# Why does the current come back?

Four quantum dots in a square, as a Hubbard model: hopping $t$ along the sides, repulsion $U$ on each dot. Leads touch opposite corners, and the gate makes the three- and four-electron ground states equal in energy. The conductance counts sequential tunnelling only.

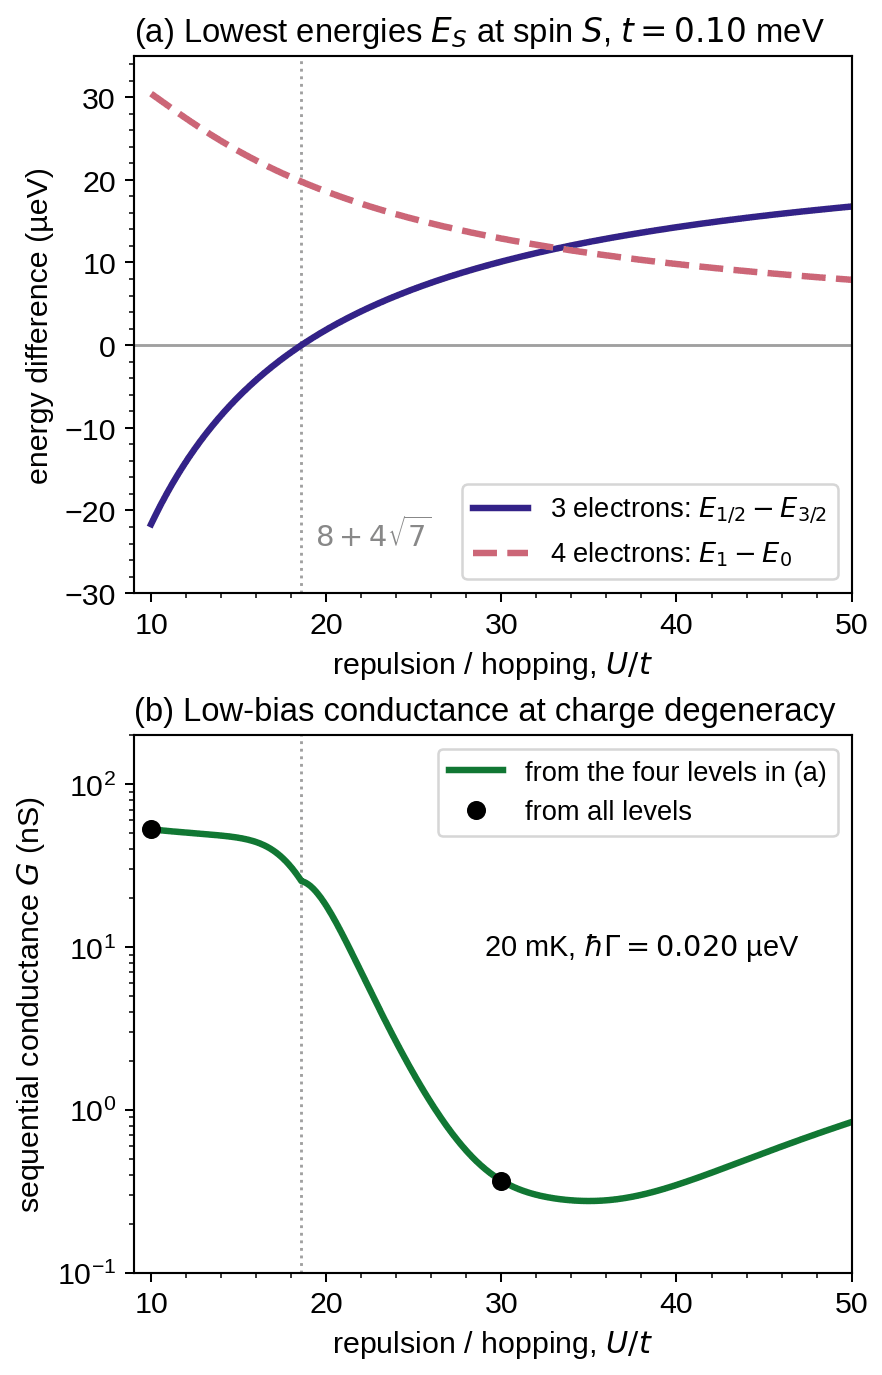

## The block

The solid curve in (a) changes sign at the dotted line. To its right, the three-electron ground state has spin 3/2. The dashed curve stays positive, so four electrons always prefer spin 0. One added electron can change the total spin by only 1/2, so 3/2 → 0 is forbidden. In (b), the green curve plunges beyond the same line.

But then it turns and climbs, while the solid gap is still growing. Stronger repulsion, more current?

## Two ways round

A detour needs an excited level, and there are two to choose from:

- excite the three-electron side to spin 1/2, then go to 0: costs the solid gap;
- go from 3/2 to the excited four-electron spin 1: costs the dashed gap.

The cheaper one should win, so the block should be tightest near the crossing in (a). Following that crossing down into (b), I land slightly left of the minimum. Fair enough: at the crossing the solid curve rises more steeply than the dashed one falls, so the loss still outweighs the gain.

Now the size of the recovery. From the crossing to the right edge, the dashed gap drops from about 12 to 8 µeV. At 20 mK, $k_BT=1.72$ µeV, so this detour gains

$$e^{4/1.72}\approx 10.$$

The green curve gains only about 3. What did I miss? At the crossing, the dashed detour isn't alone. The solid one costs the same, and so does a third, from excited spin 1/2 to excited spin 1. Their calculated contributions there are nearly equal; at the right edge only the dashed detour matters. So $10/3\approx3$.

The current returns because repulsion, while closing one detour, makes the other cheaper.